**Question: Can quartz come back on heating, and what would move the point where it returns?**

I am playing with a model of SiO₂ with three crystal forms, named after quartz, tridymite and cristobalite. On heating at a fixed reference pressure, the model runs

quartz → tridymite → quartz → cristobalite.

All its parameters are assumed. Tridymite takes over at T₁ = 1100 K and quartz returns at T₂ = 1700 K. At T₁ tridymite has the larger molar entropy, by s = 1 J/(mol K), and the entropy difference between the two is linear in temperature. Cristobalite has a constant entropy excess over quartz of s_c = 3 J/(mol K), and their Gibbs energies cross at Tₓ = 1900 K. I use these forms from 900 K to 2000 K.

Each transition on heating should raise the entropy, so how can quartz return at all? And what happens if I make one of these changes at a time, starting from the same model?

A. Raise the pressure by 50 MPa. Tridymite and cristobalite are each assumed to have a molar volume 1 cm³/mol larger than quartz, independent of temperature and pressure.
B. Multiply the heat-capacity difference between quartz and tridymite by 1.5 at every temperature, keeping T₁ and s.
C. Give tridymite an extra constant entropy of 0.1 J/(mol K), with its enthalpy unchanged.
D. Lower the enthalpy of cristobalite by 0.9 kJ/mol, with its entropy unchanged.

**Answer**

**Why quartz may return**

Let Δ mean tridymite minus quartz, per mole of SiO₂. At fixed temperature and pressure the form with the lowest G is stable, and at fixed pressure

d(ΔG)/dT = −ΔS.

At T₁, ΔG passes from positive to negative, so a transition with latent heat has ΔS(T₁) > 0. At T₂, ΔG passes from negative to positive, so ΔS(T₂) < 0. Entropy rises at both transitions because the sign of ΔS has changed in between. The ordering rule compares two forms at their common transition temperature; it doesn't give each form a fixed rank.

Since ΔG vanishes at both ends,

∫ ΔS dT = 0, from T₁ to T₂.

Now let L₁ and L₂ be the heats absorbed on heating through the two transitions. Then ΔH(T₁) = L₁ and ΔH(T₂) = −L₂. Integrating d(ΔH)/dT = ΔCp gives

∫ (Cp,quartz − Cp,tridymite) dT = L₁ + L₂ > 0, from T₁ to T₂.

So quartz must have the larger heat capacity on average over the window. With equal heat capacities it could not return.

For your linear ΔS, write w = T₂ − T₁. The zero integral makes ΔS antisymmetric about the midpoint:

ΔS = s (T₁ + T₂ − 2T)/w
ΔG = s (T − T₁)(T − T₂)/w
Cp,quartz − Cp,tridymite = 2sT/w

The deepest point of ΔG lies at the midpoint, at −D, where

D = s w/4 = 150 J/mol.

The latent heats are L₁ = sT₁ = 1.10 kJ/mol and L₂ = sT₂ = 1.70 kJ/mol.

**Signs first, by reasoning**

A. Pressure lifts G of the bulkier tridymite relative to quartz. With a constant ΔV the lift is the same at every temperature, so the parabola moves up without changing shape. T₁ rises, T₂ falls, and the midpoint stays. The window closes once the lift reaches D.

B. A larger heat-capacity difference makes ΔS fall faster from the same starting value s. It changes sign earlier, so quartz returns earlier. The tridymite window becomes narrower and shallower.

C. Extra entropy lowers G of tridymite, so the window grows at both ends. The lowering is proportional to T, while the original ΔG curve is equally steep at T₁ and T₂. The upper edge therefore moves further.

D. Cristobalite becomes more competitive. Quartz and tridymite keep their own crossing at T₂, but if cristobalite already lies below both there, the crossing is metastable. Quartz then has no second stable range.

**Then the sizes**

**A. Pressure.** The lift is δ = Δp ΔV = 50.0 J/mol. Setting ΔG + δ = 0 gives

w′ = w √(1 − δ/D) = 490 K, compared with w = 600 K before.

The edges move to 1155 K and 1645 K. The entropy step at each edge becomes s w′/w = 0.816 J/(mol K), so the latent heats fall to 0.943 and 1.34 kJ/mol.

The window closes at a pressure increase of D/ΔV = 150 MPa. Above that, ΔG is positive throughout the model's temperature range and tridymite has no stable range.

**B. Heat capacity.** Call the multiplier k. Since T₁ and s are fixed and the difference is 2sT/w, multiplying it by k divides the width by k:

w′ = w/k = 400 K, so T₂′ = 1500 K.

The depth s w′/4 falls by the same factor, to 100 J/mol. L₁ is unchanged, while L₂ = sT₂′ falls to 1.50 kJ/mol. The integral of the heat-capacity difference over the window thus drops from 2.80 to 2.60 kJ/mol, although the integrand is larger: the window has become shorter.

**C. Extra entropy.** Call the addition σ. The new edges solve

s (T − T₁)(T − T₂)/w − σT = 0.

Reading off the sum and product of the roots gives

T₁′ + T₂′ = T₁ + T₂ + σw/s
T₁′ T₂′ = T₁ T₂

The geometric mean of the two temperatures is conserved. The edges become 1012 K and 1848 K: the lower one moves down by 88.2 K and the upper one up by 148 K. The curvature of ΔG is unchanged, so the depth scales as the square of the width and grows to s w′²/(4w) = 291.5 J/mol.

In A, B and C quartz still returns before cristobalite takes over. The upper edge stays below Tₓ in each case, and the pressure in A raises Tₓ.

The plot below shows ΔG for the original model, with T₁ = 1100 K, T₂ = 1700 K and s = 1 J/(mol K), and after each of the changes Δp = 50 MPa (A), k = 1.5 (B) and σ = 0.1 J/(mol K) (C). Tridymite lies below quartz where a curve is negative, and quartz returns where the curve comes back up through zero. That crossing moves to lower temperature in A and further still in B, where the lower edge stays put, while in C it moves to higher temperature.

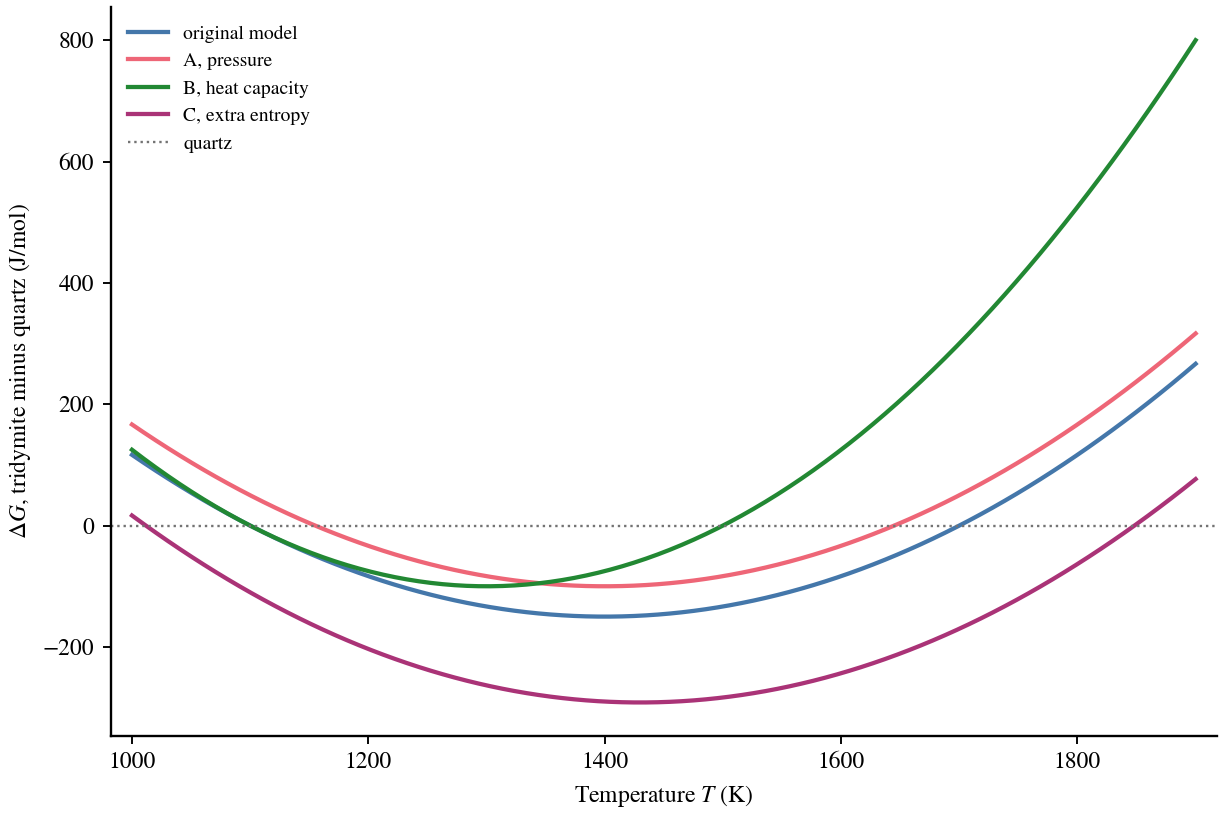

**D. Cristobalite.** Its Gibbs energy relative to quartz is s_c(Tₓ − T). Lowering its enthalpy by η moves the crossing to

Tₓ′ = Tₓ − η/s_c = 1600 K.

This lies between T₁ and T₂. Quartz would keep a second stable range only if Tₓ′ exceeded T₂, which requires η < s_c(Tₓ − T₂) = 0.600 kJ/mol. Your change is larger, so the sequence becomes

quartz → tridymite → cristobalite.

The last transition is not at Tₓ′, because tridymite is still below both other forms there. Its temperature T* solves

s (T* − T₁)(T* − T₂)/w = s_c(Tₓ′ − T*).

The left side minus the right side is an upward parabola in T*, negative at T₁ and Tₓ′ and positive at T₂. It therefore has one root above T₁, between Tₓ′ and T₂: T* = 1622 K.

The entropy step there is s_c − ΔS(T*) = 3.74 J/(mol K), positive as the ordering rule demands. Quartz has more entropy than tridymite at T*, but cristobalite has more than either and a lower G from T* upward. The condition for quartz to overtake tridymite is still met at T₂; a third form has hidden the return.